# Raman mirror pulse for a model Rb-87 atom: coupling, light shifts and scattering

## Problem

I consider the mirror ($\pi$) pulse of an atom interferometer. The atom is a model patterned on $^{87}$Rb, with two hyperfine ground levels $g_1$ and $g_2$, split by $\hbar\omega_0$, and one excited level $e$ whose population decays at the rate $\Gamma$. Beam 1, of frequency $\omega_1$, travels along $+z$, and beam 2, of frequency $\omega_2$, travels along $-z$. Both are switched on as a square pulse, and the atom enters at rest in the lower level $g_1$.

I assume that both ground levels have the same dipole matrix element to $e$ for either beam. Beam $j$ then has one Rabi frequency $\Omega_j$ on both transitions, and $r=|\Omega_2/\Omega_1|^2$ is the intensity ratio. All results below belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Hyperfine splitting $\omega_0/2\pi$ | 6.8 GHz | assumed |
| Decay rate $\Gamma/2\pi$ | 6 MHz | assumed |
| Wavelength $\lambda$, taken for both beams | 780 nm | assumed |
| Mass $m$ | 87 amu | given |
| Detuning $\Delta/2\pi$ of beam 1 from $g_1\to e$ | −1 GHz | given |
| Rabi frequencies $\Omega_1/2\pi=\Omega_2/2\pi$ | 10 MHz | given |

**(a)** Keeping beam 1 on $g_1\to e$ and beam 2 on $g_2\to e$, find the two-photon Rabi frequency, the light shifts and the duration of the $\pi$ pulse.

**(b)** Add the action of each beam on the other ground level. Find the resonance, the transfer error made by ignoring the light shifts, and the intensity ratio that cancels their effect on the resonance.

**(c)** Find the probability of spontaneous scattering during the pulse.

**(d)** Find the detuning that minimises this probability when the light shifts leave the resonance undisplaced.

## Solution

### Conventions and premises

All frequencies in the formulas are angular, and a detuning is the laser frequency minus the transition frequency. With $k=2\pi/\lambda$, I write the interaction in the rotating-wave approximation as

$$V=\frac{\hbar}{2}\left(\Omega_1e^{i(kz-\omega_1t)}+\Omega_2e^{i(-kz-\omega_2t)}\right)\Big(|e\rangle\langle g_1|+|e\rangle\langle g_2|\Big)+\text{h.c.}$$

Absorption from beam 1 followed by emission into beam 2 links three states, labelled by level and momentum:

$$|1\rangle=|g_1,0\rangle,\qquad |3\rangle=|e,\hbar k\rangle,\qquad |2\rangle=|g_2,2\hbar k\rangle .$$

Including kinetic energy, their energies are $0$, $\hbar\omega_e$ and $\hbar(\omega_0+\omega_r)$, where $\omega_r=2\hbar k^2/m$ is the recoil frequency. The one-photon and two-photon detunings are

$$\Delta=\omega_1-\omega_e,\qquad \delta=\omega_1-\omega_2-\omega_0-\omega_r .$$

I count every spontaneous emission as the loss of the atom from the interferometer. The excited states then carry the imaginary energy $-i\hbar\Gamma/2$, and the norm lost is the probability of at least one emission.

I take $|\Omega_j|$, $\Gamma$, $|\delta|$ and $\omega_r$ to be small against $|\Delta|$, $|\Delta\pm\omega_0|$ and $\omega_0$, and the pulse duration $\tau$ to satisfy $\Gamma\tau\gg1$. The data give $|\Omega_j/\Delta|$ = 0.010 and $\Gamma/|\Delta|$ = 0.0060.

### (a) Second order through the detuned level

I write the amplitudes of $|1\rangle$, $|2\rangle$, $|3\rangle$ as $a_1$, $a_2e^{-i(\omega_1-\omega_2)t}$, $a_3e^{-i\omega_1t}$. With $D=\Delta+i\Gamma/2$, the Schrödinger equation becomes

$$i\dot a_1=\tfrac12\Omega_1^*a_3,\qquad i\dot a_2=-\delta\,a_2+\tfrac12\Omega_2^*a_3,\qquad i\dot a_3=-Da_3+b, \tag{1}$$

where $b=\tfrac12(\Omega_1a_1+\Omega_2a_2)$. I solve the last equation with $a_3(0)=0$ and integrate by parts:

$$a_3(t)=-i\int_0^te^{iD(t-t')}b(t')\,dt'=\frac{b(t)-b(0)e^{iDt}}{D}-\frac1D\int_0^te^{iD(t-t')}\dot b(t')\,dt' .$$

The term in $b(0)$ is a switching transient that oscillates at $\Delta$ and dies out on the time scale $1/\Gamma$; I return to it in (c). If $b$ varies at a rate $\nu$, a second integration by parts makes the last term smaller than $b/D$ by a factor of order $\nu/|\Delta|$. By (1), $\nu$ is set by $|\delta|$ and $|\Omega_j|^2/|\Delta|$, so the premises let me keep

$$a_3=\frac{\Omega_1a_1+\Omega_2a_2}{2D}. \tag{2}$$

Inserting (2) into the first two equations of (1) gives a two-state Hamiltonian of second order in the fields:

$$\frac{H_{jl}}{\hbar}=\frac{\Omega_j^*\Omega_l}{4D}-\delta\,\delta_{j2}\delta_{l2},\qquad j,l=1,2, \tag{3}$$

with $\delta_{jl}$ the Kronecker symbol. To first order in $\Gamma/\Delta$, $1/D=1/\Delta-i\Gamma/(2\Delta^2)$. The second term describes the loss, and the first gives the Hermitian part

$$\frac{H_0}{\hbar}=\begin{pmatrix}S_1&\Omega_R^*/2\\ \Omega_R/2&S_2-\delta\end{pmatrix},\qquad \boxed{\Omega_R=\frac{\Omega_1\Omega_2^*}{2\Delta},\qquad S_j=\frac{|\Omega_j|^2}{4\Delta}} \tag{4}$$

The light shift $\hbar S_j$ comes from absorption and re-emission in the same beam, and it lowers the level when $\Delta<0$. The coupling $\Omega_R$ comes from absorption in one beam and emission into the other, and it carries their phase difference.

Apart from a multiple of the unit matrix, (4) generates a rotation at the frequency $W=\sqrt{|\Omega_R|^2+(\delta-\delta_{LS})^2}$, where $\delta_{LS}=S_2-S_1$. Starting from $|1\rangle$ and leaving out the loss, I obtain

$$|a_2(t)|^2=\frac{|\Omega_R|^2}{W^2}\sin^2\frac{Wt}{2}. \tag{5}$$

The resonance therefore lies at $\delta=\delta_{LS}$, and there the transfer is complete after

$$\tau=\frac{\pi}{|\Omega_R|}=\frac{2\pi|\Delta|}{|\Omega_1\Omega_2|}.$$

With both $\Omega_j$ real and positive, the data give:

- $\Omega_R/2\pi$ = (10 MHz)²/[2 × (−1 GHz)] = −50 kHz,
- $S_1/2\pi=S_2/2\pi$ = (10 MHz)²/[4 × (−1 GHz)] = −25 kHz,
- $\tau$ = 1/(2 × 50 kHz) = 10 μs, so that $\Gamma\tau$ = 377.

In the three-state system the displacement is $(|\Omega_2|^2-|\Omega_1|^2)/(4\Delta)$, which vanishes for equal Rabi frequencies.

### (b) Crossed couplings and the position of the resonance

The interaction $V$ also lets beam 2 take $|1\rangle$ to $|4\rangle=|e,-\hbar k\rangle$, and beam 1 take $|2\rangle$ to $|5\rangle=|e,3\hbar k\rangle$. Dropping $\omega_r$ and $\delta$ from these one-photon detunings, I find $\Delta-\omega_0$ for the first and $\Delta+\omega_0$ for the second.

A two-photon path from $|1\rangle$ or $|2\rangle$ takes from the beams the energy $0$ or $\pm\hbar(\omega_1-\omega_2)\approx\pm\hbar\omega_0$, and it changes the internal energy by $0$ or $\pm\hbar\omega_0$. The two amounts match for the paths that end in $|1\rangle$ or $|2\rangle$; the other paths miss resonance by about $\omega_0$ or $2\omega_0$. Their couplings are small against $\omega_0$ by the premises, and I omit them. Each of $|4\rangle$ and $|5\rangle$ is then attached to a single ground state, so its elimination by the step that led to (2) adds a diagonal term and leaves $\Omega_R$ unchanged. The total shifts that replace $S_j$ in (4) are

$$\tilde S_1=\frac{|\Omega_1|^2}{4\Delta}+\frac{|\Omega_2|^2}{4(\Delta-\omega_0)},\qquad \tilde S_2=\frac{|\Omega_2|^2}{4\Delta}+\frac{|\Omega_1|^2}{4(\Delta+\omega_0)} .$$

Collecting the terms of each beam gives

$$\delta_{LS}=\tilde S_2-\tilde S_1=\frac{\omega_0}{4\Delta}\left[\frac{|\Omega_2|^2}{\omega_0-\Delta}-\frac{|\Omega_1|^2}{\omega_0+\Delta}\right]. \tag{6}$$

For the given beams, $\tilde S_1/2\pi$ = −28.2 kHz and $\tilde S_2/2\pi$ = −20.7 kHz, so $\delta_{LS}/2\pi$ = 7.52 kHz. The recoil term is $\omega_r/2\pi$ = 15.1 kHz. The difference frequency of the beams must therefore exceed the hyperfine splitting by $(\omega_r+\delta_{LS})/2\pi$ = 22.6 kHz.

If I ignore the light shifts and set $\delta=0$, equation (5) at $t=\tau$ leaves the transfer error

$$1-|a_2|^2=1-\frac{\sin^2\!\left(\frac\pi2\sqrt{1+\epsilon^2}\right)}{1+\epsilon^2},\qquad \epsilon=\frac{\delta_{LS}}{|\Omega_R|}.$$

Here $\epsilon$ = 0.150, and the error is 2.24 %.

The displacement (6) vanishes at the intensity ratio

$$r_0=\frac{\omega_0-\Delta}{\omega_0+\Delta}, \tag{7}$$

which is positive, and hence attainable, for $|\Delta|<\omega_0$. At the given detuning $r_0$ = 1.34. Holding $|\Omega_1\Omega_2|$ fixed to preserve $\tau$, I need $\Omega_1/2\pi$ = 9.29 MHz and $\Omega_2/2\pi$ = 10.8 MHz.

Since (6) is linear in each intensity, a fractional rise $\eta$ in the intensity of beam 2 moves the resonance by $\eta\,\omega_0|\Omega_2|^2/[4\Delta(\omega_0-\Delta)]$. For $\eta$ = 1 % at this setting, the shift divided by $2\pi$ is −253 Hz.

### (c) Spontaneous scattering

I begin with the three-state system. Equations (1) give $d(|a_1|^2+|a_2|^2+|a_3|^2)/dt=-\Gamma|a_3|^2$, so by (2) the scattering rate is

$$\Gamma|a_3|^2=\frac{\Gamma}{4\Delta^2}\,|\Omega_1a_1+\Omega_2a_2|^2 .$$

To first order in $\Gamma/|\Delta|$, I may evaluate this rate with the undamped amplitudes. On the shifted resonance, and up to a common phase, they are

$$a_1=\cos\frac\theta2,\qquad a_2=-i\frac{\Omega_R}{|\Omega_R|}\sin\frac\theta2,\qquad \theta=|\Omega_R|t .$$

The product $\Omega_2\Omega_R$ is a real multiple of $\Omega_1$. The two excitation amplitudes are thus in quadrature, and their interference term vanishes:

$$|\Omega_1a_1+\Omega_2a_2|^2=|\Omega_1|^2\cos^2\frac\theta2+|\Omega_2|^2\sin^2\frac\theta2 .$$

Both squared functions average to $1/2$ over $0\le\theta\le\pi$, so the probability per $\pi$ pulse is

$$P=\frac{\Gamma\tau}{8\Delta^2}\left(|\Omega_1|^2+|\Omega_2|^2\right)=\frac{\pi\Gamma}{2|\Delta|}\,\frac{1+r}{2\sqrt r}. \tag{8}$$

The last factor has its minimum, 1, at $r=1$. For equal Rabi frequencies,

$$\boxed{P_0=\frac{\pi\Gamma}{2|\Delta|}} \tag{9}$$

and the data give $P_0$ = π × (6 MHz)/(2 × 1 GHz) = 0.942 %. The common intensity has cancelled, because the rate is proportional to it and $\tau$ is inversely proportional to it. An atom entering in $|2\rangle$ exchanges the sine and cosine and has the same $P$.

To find the next order in $\Gamma/|\Delta|$, I set $\Omega_1=\Omega_2=\Omega$, real, and $\delta=0$ in (3). In the basis $|\pm\rangle=(|1\rangle\pm|2\rangle)/\sqrt2$ this gives $H/\hbar=(\Omega^2/2D)\,|+\rangle\langle+|$. The state $|-\rangle$ does not scatter, while the population of $|+\rangle$ falls by the factor $e^{-\pi\Gamma/|\Delta|}$ during the pulse. The coefficient in (9) therefore depends on the initial state having equal weights in $|+\rangle$ and $|-\rangle$, as $|1\rangle$ and $|2\rangle$ do. For these states the loss is $\tfrac12(1-e^{-\pi\Gamma/|\Delta|})$ = 0.934 %, whose first-order term is (9).

The switching transient holds the population $\Omega^2/(4\Delta^2)$ = 2.5 × 10⁻⁵, and the same population remains in $|3\rangle$ when the pulse ends. Both decay by emission. Each equals $P_0/(\Gamma\tau)$, so I drop them under the premise $\Gamma\tau\gg1$.

The states $|4\rangle$ and $|5\rangle$ are orthogonal to $|3\rangle$ and to each other, so their scattering rates add:

$$\Gamma|a_4|^2=\frac{\Gamma|\Omega_2|^2|a_1|^2}{4(\Delta-\omega_0)^2},\qquad \Gamma|a_5|^2=\frac{\Gamma|\Omega_1|^2|a_2|^2}{4(\Delta+\omega_0)^2}.$$

The same average over the pulse extends (8) to

$$P=\frac{\pi\Gamma}{2|\Delta|}\,\frac{1}{2\sqrt r}\left[1+r+\frac{r\Delta^2}{(\Delta-\omega_0)^2}+\frac{\Delta^2}{(\Delta+\omega_0)^2}\right]. \tag{10}$$

This gives 0.964 % for equal intensities and 0.974 % for $r=r_0$. At equal intensities, the transfer error from ignoring the light shifts is more than twice the scattering probability.

### (d) Least scattering with an undisplaced resonance

I put $x=\Delta/\omega_0$, so that (7) reads $r_0=(1-x)/(1+x)$. The bracket in (10) becomes $2/[(1+x)(1-x^2)]$, and

$$P=\frac{\pi\Gamma}{2\omega_0}\,\frac{1}{|x|\,(1-x^2)^{3/2}},\qquad 0<|x|<1 .$$

The derivative of the denominator with respect to $|x|$ is $\sqrt{1-x^2}\,(1-4x^2)$, which changes sign at $|x|=1/2$. Hence

$$\boxed{|\Delta|=\frac{\omega_0}{2},\qquad P_{\min}=\frac{8\pi}{3\sqrt3}\,\frac{\Gamma}{\omega_0}} \tag{11}$$

For negative detuning this means $\Delta/2\pi$ = −3.40 GHz, $r_0=3$ and $P_{\min}$ = 0.427 %. Keeping $\tau$ at 10 μs requires $|\Omega_1\Omega_2|$ to grow in proportion to $|\Delta|$, by a factor of 3.4.

### Check without the elimination

I exponentiate the five-state Hamiltonian numerically over the time $\tau$. In units of $\hbar$, its diagonal is $(0,\,-\delta,\,-D,\,-D+\omega_0,\,-D-\omega_0)$. The coupling is $\Omega_1/2$ for the pairs 1–3 and 2–5, and $\Omega_2/2$ for the pairs 2–3 and 1–4. I set $\delta=\delta_{LS}$ and take the loss as $1-|a_1|^2-|a_2|^2$ at the end of the pulse.

| Setting | $\Delta/2\pi$ (GHz) | $\Omega_1/2\pi$ (MHz) | $\Omega_2/2\pi$ (MHz) | $\delta_{LS}/2\pi$ (kHz) | $P$ from (10) (%) | Five-state loss (%) |
|---|---|---|---|---|---|---|
| Equal intensities | −1 | 10 | 10 | 7.52 | 0.964 | 0.960 |
| Displacement cancelled | −1 | 9.29 | 10.8 | 0 | 0.974 | 0.970 |
| Optimum (11) | −3.40 | 14.0 | 24.3 | 0 | 0.427 | 0.428 |

In all three settings, (10) agrees with the five-state loss to within one percent of its value. With the displacement cancelled, the least scattering probability of the model is fixed by the ratio $\Gamma/\omega_0$ and equals 0.427 % per mirror pulse.

The scattering probability $P$ from (10) is plotted against the detuning for $r=r_0$ and for $r=1$, at $\Gamma/2\pi$ = 6 MHz and $\omega_0/2\pi$ = 6.8 GHz. Both curves lie close to the three-state result $P_0$ at small $|\Delta|$, but while $P_0$ keeps falling with $|\Delta|$, they pass through a minimum and rise again as beam 1 approaches resonance with $g_2\to e$. The points are the two five-state losses with the displacement cancelled, one at the given detuning and the other at the minimum of the $r=r_0$ curve, $\Delta/2\pi$ = −3.40 GHz.

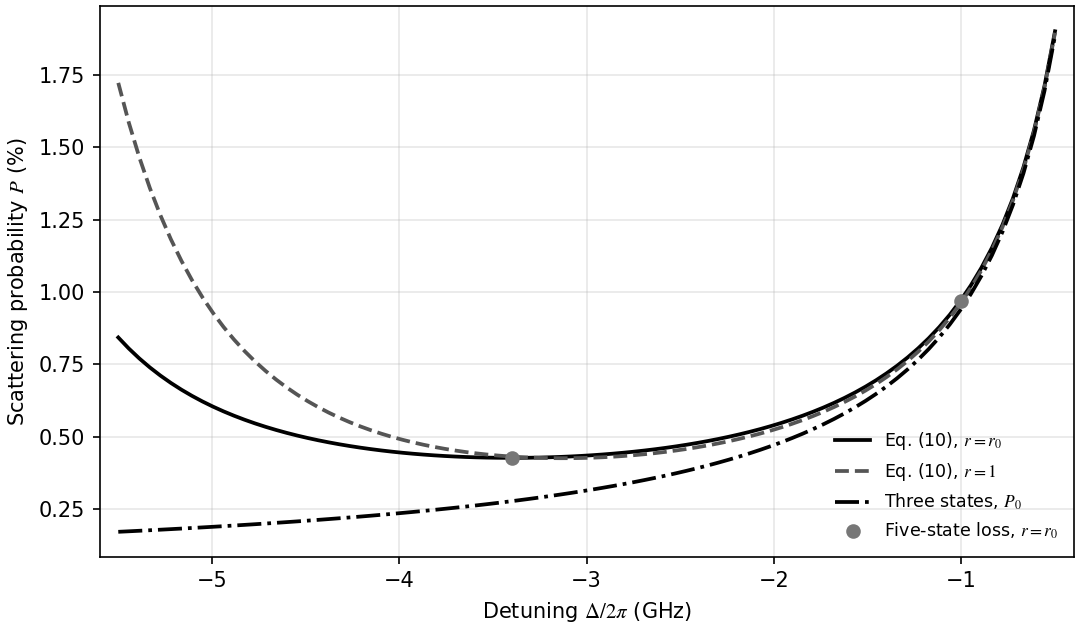

